\section*{Sliding distance and most-used radius of a polishing pad}

A circular wafer of radius $R$ is pressed face down on a flat polishing pad, and each of the two turns about its own axis, normal to the plane of contact. The problems below rest on four premises.

\begin{enumerate}
\item Pad and wafer move as rigid bodies. In the laboratory frame the pad axis passes through the origin $O$, and the wafer centre stays at $C=(e,0)$. The distance $e$ is called the offset.
\item The offset exceeds the wafer radius, $e>R$, and the pad radius is at least $e+R$.
\item The angular velocities $\omega_p>0$ of the pad and $\omega_w$ of the wafer are constant and count positive counterclockwise, from the $x$ axis towards the $y$ axis. The speeds are \emph{matched} when $\omega_p=\omega_w=\omega$.
\item The wafer touches the pad over its whole face, and no other body rubs on the pad.
\end{enumerate}

A \emph{turn} is one revolution of the pad and lasts $2\pi/\omega_p$. The \emph{sliding distance} of a material point is the integral of its speed relative to the opposite surface over the time it spends in contact. The \emph{most-used radius} is the distance from $O$ at which a pad point has the largest sliding distance per turn. Angles in formulas are in radians.

\subsection*{Problem 1. The sliding velocity}

Find the velocity of the pad relative to the wafer at a point $(x,y)$ of the contact. For matched speeds, find how far a point of the wafer slides in one turn.

\paragraph{Solution.} A rotation at angular velocity $\omega$ gives a point displaced by $(X,Y)$ from the axis the velocity $\omega(-Y,X)$. The displacement is $(x,y)$ from the pad axis and $(x-e,y)$ from the wafer axis, so the two surfaces have the velocities
\begin{equation}
\mathbf v_p=\omega_p\,(-y,\;x),\qquad \mathbf v_w=\omega_w\,(-y,\;x-e).
\end{equation}

\emph{Predict before you subtract: if both bodies turn at the same rate and in the same sense, does the sliding stop?}

The difference is
\begin{equation}\label{eq:vrel}
\mathbf v=\mathbf v_p-\mathbf v_w=(\omega_p-\omega_w)\,(-y,\;x)+(0,\;\omega_w e).
\end{equation}
Matching the speeds removes the first term, which carries all the dependence on position, and leaves the second:
\begin{equation}\label{eq:v}
\mathbf v=(0,\;\omega e),\qquad v=|\mathbf v|=\omega e .
\end{equation}
The sliding therefore continues, with the same speed at every point of the contact. A wafer point is in contact for the whole turn, so its sliding distance per turn is
\begin{equation}\label{eq:Lw}
L_w=\omega e\,\frac{2\pi}{\omega}=2\pi e .
\end{equation}

\subsection*{Problem 2. The contact angle}

A pad point lies at the distance $\rho>0$ from $O$. Find the radii $\rho$ for which it meets the wafer, and the angle through which the pad turns while the point is covered.

\paragraph{Solution.} Let $t=0$ be an instant at which the point crosses the positive $x$ axis. Its polar angle is $\theta=\omega_p t$, and one turn corresponds to $-\pi<\theta\le\pi$. Its squared distance from the wafer centre is
\begin{equation}
d^2=(\rho\cos\theta-e)^2+\rho^2\sin^2\theta=\rho^2+e^2-2\rho e\cos\theta .
\end{equation}
The point is under the wafer when $d\le R$, that is, when
\begin{equation}\label{eq:g}
\cos\theta\ge g(\rho),\qquad g(\rho)=\frac{\rho^2+e^2-R^2}{2\rho e}.
\end{equation}

\emph{Predict: for which radii can this inequality be met? Can any pad point stay covered for half a turn?}

A cosine cannot exceed 1, so contact requires $g\le1$. Completing the square gives
\begin{equation}\label{eq:oneminus}
1-g(\rho)=\frac{R^2-(\rho-e)^2}{2\rho e},
\end{equation}
which is non-negative for $e-R\le\rho\le e+R$. Call this annulus of the pad the \emph{track}. For a point of the track, the inequality \eqref{eq:g} holds on the single interval $-\theta_0\le\theta\le\theta_0$, where
\begin{equation}\label{eq:theta0}
\theta_0(\rho)=\arccos\frac{\rho^2+e^2-R^2}{2\rho e}.
\end{equation}
The pad turns through $2\theta_0$ while the point is covered, and the half-angle $\theta_0$ vanishes at both edges of the track. Since $e>R$, the numerator of $g$ is positive and $\theta_0<\pi/2$. The covered fraction of a turn, $\theta_0/\pi$, is thus less than one half for every pad point.

\subsection*{Problem 3. The sliding distance per turn}

At matched speeds, find the sliding distance $s(\rho)$ of a pad point in one turn.

\paragraph{Solution.} Seen from the laboratory, the covered point moves along a circular arc of length
\begin{equation}\label{eq:ell}
\ell(\rho)=2\rho\,\theta_0(\rho).
\end{equation}

\emph{Predict: is $\ell$ the sliding distance? Decide which velocity enters the definition.}

The definition uses the relative speed, which by \eqref{eq:v} is $\omega e$, whereas $\ell$ is travelled at the laboratory speed $\omega\rho$. The contact lasts for the time $t_c=2\theta_0/\omega$, and the relative speed is constant during it. Hence $s=\omega e\,t_c=2e\theta_0$, or
\begin{equation}\label{eq:s}
s(\rho)=2e\arccos\frac{\rho^2+e^2-R^2}{2\rho e},\qquad e-R\le\rho\le e+R,
\end{equation}
with $s=0$ off the track. The rate $\omega$ has cancelled: faster rotation raises the sliding speed and shortens the contact by the same factor.

Inside the track $s/\ell=e/\rho$. The sliding distance thus exceeds the laboratory arc for $\rho<e$ and falls short of it for $\rho>e$. The arc $\ell$ is the sliding distance in a different case, that of a wafer held at rest, because \eqref{eq:vrel} with $\omega_w=0$ gives the relative speed $\omega_p\rho$.

\subsection*{Problem 4. The path drawn on the wafer}

At matched speeds, find the curve that the pad point draws on the wafer face. Recover \eqref{eq:s} from its length, and use the curve to bound $\theta_0$.

\paragraph{Solution.} Fix axes $\xi,\eta$ in the wafer, with origin $C$, parallel to the laboratory axes at $t=0$. At time $t$ they have turned through $\omega t=\theta$, and their unit vectors are $(\cos\theta,\sin\theta)$ and $(-\sin\theta,\cos\theta)$. The displacement of the pad point from $C$ is $(\rho\cos\theta-e,\;\rho\sin\theta)$.

\emph{Predict: the path will turn out to be a circle. Is its radius $\rho$, $e$ or $R$?}

Projecting the displacement on the two unit vectors gives
\begin{equation}\label{eq:path}
\begin{aligned}
\xi&=(\rho\cos\theta-e)\cos\theta+\rho\sin^2\theta=\rho-e\cos\theta,\\
\eta&=-(\rho\cos\theta-e)\sin\theta+\rho\sin\theta\cos\theta=e\sin\theta .
\end{aligned}
\end{equation}
It follows that $(\xi-\rho)^2+\eta^2=e^2$. The path is a circle of radius $e$, and $\rho$ fixes the position of its centre. The part on the wafer, $|\theta|\le\theta_0$, subtends the angle $2\theta_0$ at that centre and has the length $2e\theta_0$, in agreement with \eqref{eq:s}.

The two ends of this arc lie on the wafer rim. They have the same $\xi$ and have $\eta=\pm e\sin\theta_0$, so the chord between them has the length $2e\sin\theta_0$. A chord of the rim cannot be longer than the diameter $2R$. Because the sine increases on $0\le\theta_0<\pi/2$, this means
\begin{equation}\label{eq:bound}
\theta_0\le\arcsin\frac{R}{e}.
\end{equation}

\subsection*{Problem 5. The most-used radius}

Find the radius at which \eqref{eq:s} is largest and the value it takes there. Decide whether the bound \eqref{eq:bound} is reached.

\paragraph{Solution.} The arccosine is a decreasing function, so the largest $s$ belongs to the smallest $g$.

\emph{Predict: does the maximum lie at $\rho=e$, the radius that passes under the wafer centre, or nearer the pad axis, or farther out?}

Define the length
\begin{equation}\label{eq:rstar}
\rho_*=\sqrt{e^2-R^2},
\end{equation}
which is real and positive because $e>R$. It is the geometric mean of $e-R$ and $e+R$ and so lies inside the track. In terms of $\rho_*$,
\begin{equation}\label{eq:square}
g(\rho)=\frac{1}{2e}\left(\rho+\frac{\rho_*^2}{\rho}\right)=\frac{\rho_*}{e}+\frac{(\rho-\rho_*)^2}{2\rho e}.
\end{equation}
The last term is zero at $\rho=\rho_*$ and positive at every other radius. Thus $\rho_*$ is the most-used radius, and it lies nearer the pad axis than the wafer centre does. The half-angle there, $\theta_m=\theta_0(\rho_*)$, satisfies
\begin{equation}\label{eq:thm}
\cos\theta_m=\frac{\rho_*}{e},\qquad \sin\theta_m=\sqrt{1-\frac{\rho_*^2}{e^2}}=\frac{R}{e}.
\end{equation}
The bound \eqref{eq:bound} is reached, and the largest sliding distance per turn is
\begin{equation}\label{eq:smax}
s_{\max}=s(\rho_*)=2e\arcsin\frac{R}{e}.
\end{equation}

The result has a geometric meaning in each frame. In the wafer frame, the ends of the arc \eqref{eq:path} have $\xi=\rho_*-e\cos\theta_m=0$ and $\eta=\pm R$: the point enters and leaves at opposite ends of a diameter. In the laboratory frame, let $A$ be the place where it enters. The triangle $OAC$ has the sides $\rho_*$, $R$ and $e$, and $\rho_*^2+R^2=e^2$ makes the angle at $A$ a right angle. The line $OA$ is therefore tangent to the rim, and $2\theta_m$ is the angle that the wafer subtends at the pad axis.

\subsection*{Problem 6. What controls the maximum}

(a) Find the sliding distance at $\rho=e$ and explain why it is less than $s_{\max}$. (b) Find how $s_{\max}$ changes with the offset at fixed $R$. (c) Decide whether $\rho_*$ remains the most-used radius if the wafer is held at rest.

\paragraph{Solution.} (a) At $\rho=e$, equation \eqref{eq:oneminus} gives $1-\cos\theta_0=R^2/(2e^2)$. With $1-\cos\theta_0=2\sin^2(\theta_0/2)$ this becomes $\sin(\theta_0/2)=R/(2e)$, so
\begin{equation}\label{eq:se}
s(e)=4e\arcsin\frac{R}{2e}.
\end{equation}
The path of this point passes through the wafer centre, but it is curved, and its chord is
\begin{equation}
2e\sin\theta_0=2R\sqrt{1-\frac{R^2}{4e^2}}<2R .
\end{equation}
All the paths are arcs of the same radius $e$, each shorter than a semicircle, and among such arcs the length grows with the chord. The path through the centre is therefore shorter than the path whose chord is a diameter.

(b) At a fixed rate $\omega$, a larger offset raises the sliding speed $\omega e$.

\emph{Predict: does it raise $s_{\max}$ as well?}

Put $q=R/e$, so that $0<q<1$. Then
\begin{equation}\label{eq:ratio}
\frac{s_{\max}}{2R}=\frac{\arcsin q}{q}=\int_0^1\frac{du}{\sqrt{1-q^2u^2}} .
\end{equation}
The integrand increases with $q$, so $s_{\max}$ \emph{decreases} as the offset grows: the loss of contact time outweighs the gain in speed. The ratio tends to $1$ as $q\to0$ and to $\pi/2$ as $q\to1$, which gives
\begin{equation}\label{eq:limits}
2R<s_{\max}<\pi R .
\end{equation}

(c) For a wafer at rest the sliding distance is $\ell$ of \eqref{eq:ell}, with the derivative $d\ell/d\rho=2\theta_0+2\rho\,d\theta_0/d\rho$. At $\rho_*$ the half-angle is stationary, so the derivative equals $2\theta_m>0$. The distance $\ell$ is still rising there, and its maximum lies at another radius. The premise of matched speeds therefore cannot be dropped from \eqref{eq:rstar} and \eqref{eq:smax}; it holds in all the remaining problems.

\subsection*{Problem 7. The width of the heavily used band}

For a fraction $f$ with $0<f<1$, find the band of radii in which $s\ge f s_{\max}$.

\paragraph{Solution.} Put $\theta_f=f\theta_m$. Since $s=2e\theta_0$, the condition reads $\theta_0\ge\theta_f$, or $g(\rho)\le\cos\theta_f$. Multiplying by $2\rho e$ turns it into
\begin{equation}\label{eq:quad}
\rho^2-2e\rho\cos\theta_f+\rho_*^2\le0 .
\end{equation}

\emph{Predict from the coefficients of this quadratic: is the band centred on $\rho_*$?}

The inequality holds between the two roots
\begin{equation}\label{eq:band}
\rho_\pm=e\cos\theta_f\pm\sqrt{R^2-e^2\sin^2\theta_f},
\end{equation}
where $e^2\cos^2\theta_f-\rho_*^2=R^2-e^2\sin^2\theta_f$ has been used. The roots are real and distinct because $e\sin\theta_f<e\sin\theta_m=R$. Their product and their mean follow from \eqref{eq:quad}:
\begin{equation}
\rho_+\rho_-=\rho_*^2,\qquad \frac{\rho_++\rho_-}{2}=e\cos\theta_f>e\cos\theta_m=\rho_* .
\end{equation}
The most-used radius is the geometric mean of the band edges, and the midpoint of the band lies outside it. The band thus reaches farther outward from $\rho_*$ than inward. The first form of $g$ in \eqref{eq:square} is unchanged when $\rho$ is replaced by $\rho_*^2/\rho$, so the whole profile has the symmetry
\begin{equation}\label{eq:pair}
s(\rho_*^2/\rho)=s(\rho).
\end{equation}

\subsection*{Problem 8. The mean over the track}

Find the mean $\bar s$ of the sliding distance per turn over the area of the track, and compare $s_{\max}$ with it.

\paragraph{Solution.} A ring of the pad has the area $2\pi\rho\,d\rho$, so the integral needed is that of $2e\theta_0\cdot2\pi\rho$ across the track.

\emph{Predict how to avoid integrating an arccosine: which area is swept out by the arcs of length $2\rho\theta_0$?}

At any instant the wafer covers an arc of length $2\rho\theta_0$ on the circle of radius $\rho$. Together these arcs fill the wafer disc, so
\begin{equation}
\int_{e-R}^{e+R}2\rho\,\theta_0(\rho)\,d\rho=\pi R^2 .
\end{equation}
Multiplication by $2\pi e$ gives
\begin{equation}\label{eq:sum}
\int_{e-R}^{e+R}s(\rho)\,2\pi\rho\,d\rho=2\pi e\cdot\pi R^2=L_w\,\pi R^2 .
\end{equation}
Sliding distance integrated over area is thus the same for the pad as for the wafer. The track has the area $\pi(e+R)^2-\pi(e-R)^2=4\pi eR$, and division by it yields
\begin{equation}\label{eq:mean}
\bar s=\frac{\pi R}{2},\qquad \frac{s_{\max}}{\bar s}=\frac{4e}{\pi R}\arcsin\frac{R}{e}.
\end{equation}
The mean is independent of the offset, since the integral \eqref{eq:sum} and the track area are both proportional to $e$. By \eqref{eq:limits}, the ratio of the peak to the mean lies between $4/\pi$ and $2$.

\subsection*{Problem 9. From sliding distance to wear}

Take Preston's law as a premise for both surfaces: while in contact, a surface loses thickness at the rate $kPv$, where $P$ is the pressure and $k$ is a constant, $k_w$ for the wafer and $k_p$ for the pad. Assume that $P$ is uniform over the wafer and constant in time, and that the wear changes neither $P$ nor the kinematics. Find the depths and volumes lost in a whole number $N$ of turns.

\paragraph{Solution.} With $k$ and $P$ constant, the time integral of $kPv$ is $kP$ times the sliding distance. In $N$ turns a wafer point slides $NL_w$, and a pad point slides $Ns(\rho)$ whatever its starting angle. The depths lost are
\begin{equation}\label{eq:wear}
h_w=2\pi e\,k_wPN,\qquad h_p(\rho)=k_pPN\,s(\rho).
\end{equation}
The wafer thins uniformly. The pad develops an annular groove with the profile $s(\rho)$, deepest at $\rho_*$, and with the mean depth $k_pPN\bar s$ over the track.

\emph{Predict: if $k_p=k_w$, which body loses the greater depth, and which the greater volume?}

Equations \eqref{eq:smax} and \eqref{eq:wear} give the ratio of depths. For the volumes, $V_w=\pi R^2h_w$, while \eqref{eq:sum} gives $V_p=k_pPN\,L_w\pi R^2$. Hence
\begin{equation}\label{eq:ratios}
\frac{h_p(\rho_*)}{h_w}=\frac{k_p}{k_w}\,\frac{\theta_m}{\pi},\qquad \frac{V_p}{V_w}=\frac{k_p}{k_w}.
\end{equation}
With equal coefficients the two bodies lose equal volumes, but the deepest part of the groove is less than half as deep as the layer removed from the wafer, because $\theta_m<\pi/2$.

\subsection*{Problem 10. A 200 mm wafer at an offset of 150 mm}

A wafer of diameter 200 mm is polished at matched speeds with its centre 150 mm from the pad axis. (a) Find the track, the most-used radius and the largest sliding distance per turn. (b) Tabulate the profile, and find its mean and the band for $f=0.9$. (c) Find the sliding speed and the wear for a model process with these assumed parameters: a rotation rate $\omega/2\pi=1\ \mathrm{s^{-1}}$, $N=60$ turns, $P=20$ kPa, $k_w=0.1$ nm/(kPa\,m) and $k_p=1$ nm/(kPa\,m).

\paragraph{Solution.} (a) The radius is $R=100$ mm, so $R/e=0.667$ and the premise $e>R$ is met. The track runs from $50$ mm to $250$ mm.

\emph{Predict from \eqref{eq:limits}: between which two lengths must $s_{\max}$ lie?}

The bounds are $2R=200$ mm and $\pi R=314$ mm. Equations \eqref{eq:rstar} and \eqref{eq:smax} give
\begin{equation}
\rho_*=111.8\ \mathrm{mm},\qquad s_{\max}=218.9\ \mathrm{mm}.
\end{equation}
The most-used radius lies $38.2$ mm inside the circle that passes under the wafer centre. Its half-angle is $\theta_m=41.8^\circ$, so a point on it is covered for $23.2$ percent of each turn. For comparison, a wafer point slides $L_w=942.5$ mm per turn by \eqref{eq:Lw}.

(b) Here $\rho_*^2=12500\ \mathrm{mm^2}$.

\emph{Predict from \eqref{eq:pair}: which of the radii 62.5, 100, 125, 200 and 240 mm share a sliding distance?}

Equations \eqref{eq:theta0} and \eqref{eq:s} give the following values.

\begin{center}
\begin{tabular}{lrrr}
\hline
$\rho$ (mm) & $\theta_0$ (degrees) & $s$ (mm) & $s/s_{\max}$\\
\hline
62.5 & 29.0 & 151.6 & 0.693\\
100 & 41.4 & 216.8 & 0.990\\
111.8 ($\rho_*$) & 41.8 & 218.9 & 1\\
125 & 41.4 & 216.8 & 0.990\\
150 ($e$) & 38.9 & 203.9 & 0.931\\
200 & 29.0 & 151.6 & 0.693\\
240 & 13.2 & 69.1 & 0.316\\
\hline
\end{tabular}
\end{center}

The radii 62.5 and 200 mm have the product $\rho_*^2$ and so share a sliding distance, as do 100 and 125 mm. By \eqref{eq:mean} the mean over the track is $\bar s=157.1$ mm, and the peak is $1.39$ times the mean.

For $f=0.9$, equation \eqref{eq:band} gives $\rho_-=78.6$ mm and $\rho_+=159.0$ mm. The band reaches $33.2$ mm inward and $47.2$ mm outward from $\rho_*$. It includes the radius $e$, where the sliding distance \eqref{eq:se} is $6.9$ percent below the maximum.

The plot below shows the whole profile $s(\rho)$ for $R=100$ mm and $e=150$ mm, together with the arc $\ell(\rho)$ that would be the sliding distance for a wafer at rest. The profile rises steeply from the inner edge of the track to its peak at $\rho_*=111.8$ mm and falls more slowly beyond it, so the band above the line $f s_{\max}$, with $f=0.9$, reaches farther outward than inward. The two curves cross at $\rho=e$, and $\ell$ reaches its maximum still farther out.

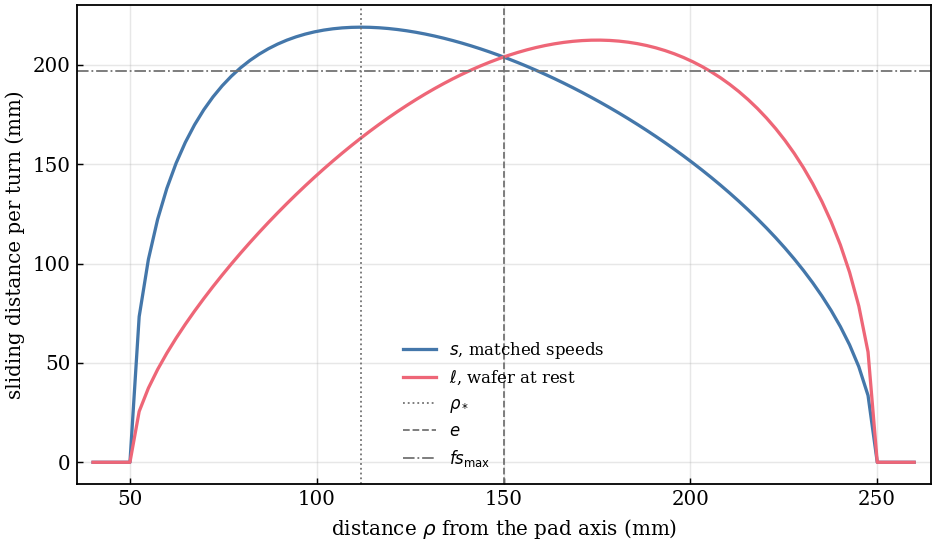

(c) The sliding speed is $\omega e=0.942$ m/s, and a point at the most-used radius is covered for $2\theta_m/\omega=0.232$ s in each turn. By \eqref{eq:wear} the model wafer loses a uniform layer of $113$ nm. The groove in the model pad has a mean depth of $188$ nm and a depth of $245$ nm at $\rho=e$. Its greatest depth, $263$ nm, lies at $\rho_*=111.8$ mm, where each pad point slides $218.9$ mm per turn.